# Modulated optical reflectance of passivated silicon: plasma wave, thermal wave and their inversion

## Statement

A pump of photon energy $h\nu$ is absorbed at the surface $z=0$ of a silicon half-space under a thin transparent oxide. Its absorbed intensity has the modulated part $J e^{i\omega t}$, uniform across the surface. A probe reads the fractional reflectance change $r e^{i\omega t}$, where

$$r=c_T T_0+c_N N_0 .$$

Here $T_0$ and $N_0$ are the complex surface amplitudes of temperature and electron-hole pair density. The coefficients $c_T=R^{-1}\partial R/\partial T$ and $c_N=R^{-1}\partial R/\partial N$ are real. A positive phase means a lead over the pump.

The premises are:

- Each absorbed photon makes one pair, so $G=J/(h\nu)$ pairs arise per area and time. The excess energy $h\nu-E_g$ becomes heat at the surface.
- Each recombination, at the surface or in the bulk, releases $E_g$ as heat at its place.
- The response is linear, with constant ambipolar diffusivity $D$, bulk lifetime $\tau$, surface recombination velocity $S$, thermal conductivity $k$ and thermal diffusivity $\alpha$. No heat enters the oxide.

With roots of positive real part,

$$\sigma_p=\sqrt{\frac{1+i\omega\tau}{D\tau}},\qquad \sigma_t=(1+i)\sqrt{\frac{\omega}{2\alpha}},\qquad v=D\sigma_p ,$$

the signal is

$$r=A+(c_N-B)N_0,\qquad N_0=\frac{G}{S+v}, \tag{1}$$

$$A=\frac{c_TJ}{k\sigma_t},\qquad B=\frac{c_TE_g}{k}\,\frac{D\sigma_p+\alpha\sigma_t}{\sigma_p+\sigma_t}. \tag{2}$$

**Inversion.** Let $U=r-A$, with $\operatorname{Im}U\neq0$. One complex reading gives both $S$ and $c_N$:

$$S=-\frac{G\operatorname{Im}B+\operatorname{Im}(Uv)}{\operatorname{Im}U},\qquad c_N=\operatorname{Re}B+\frac{S\operatorname{Re}U+\operatorname{Re}(Uv)}{G}. \tag{3}$$

**Errors.** Let $a=\delta|r|/|r|$ be the relative amplitude error, $\delta\varphi$ the phase error in radians, and $M=r(S+v)$. To first order,

$$\delta S=S_a a+S_\varphi\,\delta\varphi,\qquad \delta c_N=C_a a+C_\varphi\,\delta\varphi, \tag{4}$$

$$S_a=-\frac{\operatorname{Im}M}{\operatorname{Im}U},\quad S_\varphi=-\frac{\operatorname{Re}M}{\operatorname{Im}U},\quad C_a=\frac{S_a\operatorname{Re}U+\operatorname{Re}M}{G},\quad C_\varphi=\frac{S_\varphi\operatorname{Re}U-\operatorname{Im}M}{G}. \tag{5}$$

## Inverse problem

The following readings for unimplanted float-zone silicon with a passivating oxide are made for this exercise and rounded as data are.

| Quantity | Value |
|---|---|
| modulation frequency $\omega/2\pi$ | 10 kHz |
| pump photon energy $h\nu$ | 2.5 eV |
| absorbed intensity amplitude $J$ | 10 W/cm² |
| signal amplitude $\lvert r\rvert$ | 1.63 × 10⁻⁶ |
| signal phase $\varphi$ | 154.8° |
| standard error of amplitude, relative | 1 % |
| standard error of phase | 0.5° |

The compiled values for silicon are $E_g$ = 1.12 eV (300 K, Wing 2021) and $k$ = 130 W/(m K) (Ioffe Institute). The model further uses the assumed parameters $D$ = 16 cm²/s, $\alpha$ = 0.8 cm²/s, $\tau$ = 1 ms and $c_T$ = 10⁻⁴ K⁻¹. Find $S$ and $c_N$ with their standard errors.

**Solution.** The pair generation is $G$ = 2.50 × 10¹⁹ cm⁻² s⁻¹. The remaining complex quantities are:

| Quantity | Real part | Imaginary part |
|---|---|---|
| $v$ (cm/s) | 715 | 703 |
| $A$ | 1.94 × 10⁻⁶ | −1.94 × 10⁻⁶ |
| $B$ (cm³) | 4.94 × 10⁻²³ | −2.49 × 10⁻²⁵ |
| $U$ | −3.42 × 10⁻⁶ | 2.63 × 10⁻⁶ |

Equation (3) then gives

- $S$ = 200 cm/s,
- $c_N$ = −1.50 × 10⁻²² cm³.

For independent amplitude and phase errors with standard deviations $s_a$ and $s_\varphi$, equation (4) gives

$$s_S^2=S_a^2s_a^2+S_\varphi^2s_\varphi^2,\qquad s_c^2=C_a^2s_a^2+C_\varphi^2s_\varphi^2 .$$

The standard errors are $s_S$ = 6.3 cm/s and $s_c$ = 1.2 × 10⁻²⁴ cm³. Phase error contributes 6.1 cm/s to $s_S$, and amplitude error 1.5 cm/s. Because both results use the same reading, their errors have the correlation coefficient

$$\frac{S_aC_as_a^2+S_\varphi C_\varphi s_\varphi^2}{s_Ss_c},$$

which equals −0.77. These errors describe the readings alone; the inferred values are conditional on the assumed parameters.

## Proof of the signal formula

The pair amplitude obeys $DN''=(1/\tau+i\omega)N$ and vanishes at depth, so $N=N_0e^{-\sigma_pz}$. Generation at the surface supplies recombination there and diffusion inward:

$$G=SN_0-DN'(0)=(S+D\sigma_p)N_0 .$$

This is $N_0$ in (1). The temperature amplitude vanishes at depth and obeys

$$T''-\sigma_t^2T=-\frac{E_gN}{k\tau},\qquad -kT'(0)=(h\nu-E_g)G+E_gSN_0 .$$

Multiply the first equation by $e^{-\sigma_tz}$ and integrate over the half-space. Two integrations by parts leave

$$\sigma_tT_0=-T'(0)+\frac{E_gN_0}{k\tau(\sigma_t+\sigma_p)} .$$

Insert the surface condition and replace $SN_0$ by $G-D\sigma_pN_0$:

$$k\sigma_tT_0=h\nu\,G-E_gN_0\left[D\sigma_p-\frac{1}{\tau(\sigma_t+\sigma_p)}\right].$$

Since $1/\tau=D\sigma_p^2-i\omega$ and $i\omega=\alpha\sigma_t^2$, the bracket equals $\sigma_t(D\sigma_p+\alpha\sigma_t)/(\sigma_p+\sigma_t)$. Therefore

$$T_0=\frac{J}{k\sigma_t}-\frac{E_gN_0}{k}\,\frac{D\sigma_p+\alpha\sigma_t}{\sigma_p+\sigma_t},$$

and $r=c_TT_0+c_NN_0$ becomes (1) with (2).

## Proof of the inversion and its errors

Equation (1) is equivalent to

$$U(S+v)=G(c_N-B). \tag{6}$$

None of $v$, $A$ and $B$ contains $S$ or $c_N$, so (6) is linear in these two real unknowns. Its imaginary part is free of $c_N$ and gives $S$; its real part then gives $c_N$. This proves (3).

For $r=|r|e^{i\varphi}$, a small error in the reading is $\delta U=\delta r=r(a+i\,\delta\varphi)$. The differential of (6) is

$$M(a+i\,\delta\varphi)+U\,\delta S=G\,\delta c_N .$$

The imaginary part reads $a\operatorname{Im}M+\delta\varphi\operatorname{Re}M+\operatorname{Im}U\,\delta S=0$. The real part reads $a\operatorname{Re}M-\delta\varphi\operatorname{Im}M+\operatorname{Re}U\,\delta S=G\,\delta c_N$. Together they give (4) and (5).

## Consequence: the minimum under surface damage

Let implant damage occupy a layer thin enough to act as a surface, and let it raise $S$ while the other parameters stay fixed. Write $G(c_N-B)/A=X+iY$, $v=v_1+iv_2$ and $x=S+v_1$. Equation (1) gives

$$\left|\frac rA\right|^2=1+\frac{2Xx+H}{x^2+v_2^2},\qquad H=X^2+Y^2+2Yv_2 .$$

For $X\neq0$ its stationary points satisfy $Xx^2+Hx-Xv_2^2=0$, and there $|r/A|^2=1+X/x$. The two roots have opposite signs. For $X<0$ the positive root has a value below 1 and the negative root a value above 1, while $|r/A|^2\to1$ at both ends. The positive root is therefore the minimum:

$$x_*=-\frac{H}{2X}+\sqrt{\frac{H^2}{4X^2}+v_2^2},\qquad S_*=x_*-v_1,\qquad |r|_{\min}=|A|\sqrt{1+\frac{X}{x_*}} .$$

The inferred parameters give $X<0$ and $S_*$ = 775 cm/s, which exceeds the inferred $S$. As damage raises $S$, the signal amplitude thus falls from its unimplanted value to 1.02 × 10⁻⁶ and then rises towards $|A|$ = 2.74 × 10⁻⁶.

Compared with its large-$S$ limit $|A|$, the signal amplitude is smaller both at the inferred $S$, where $|r/A|$ = 0.59, and at $S_*$, where it is 0.37. The plot shows this ratio against $S$ at a modulation frequency of 10 kHz, with $c_N$ held at its inferred value and the other parameters as in the inverse problem. Amplitudes between the unimplanted value and the minimum occur on both sides of $S_*$, so within that range the amplitude alone does not fix $S$.

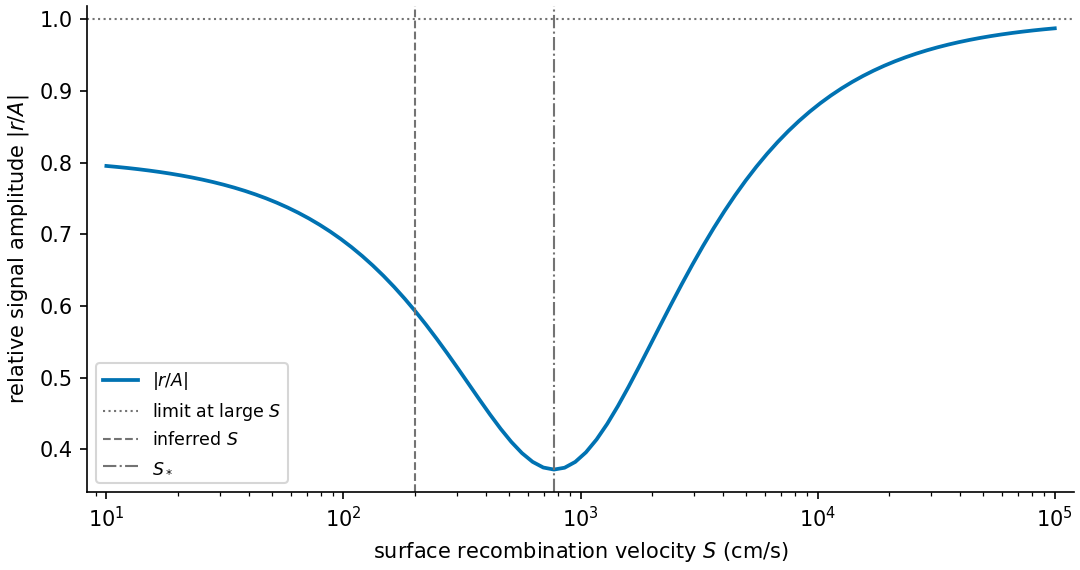

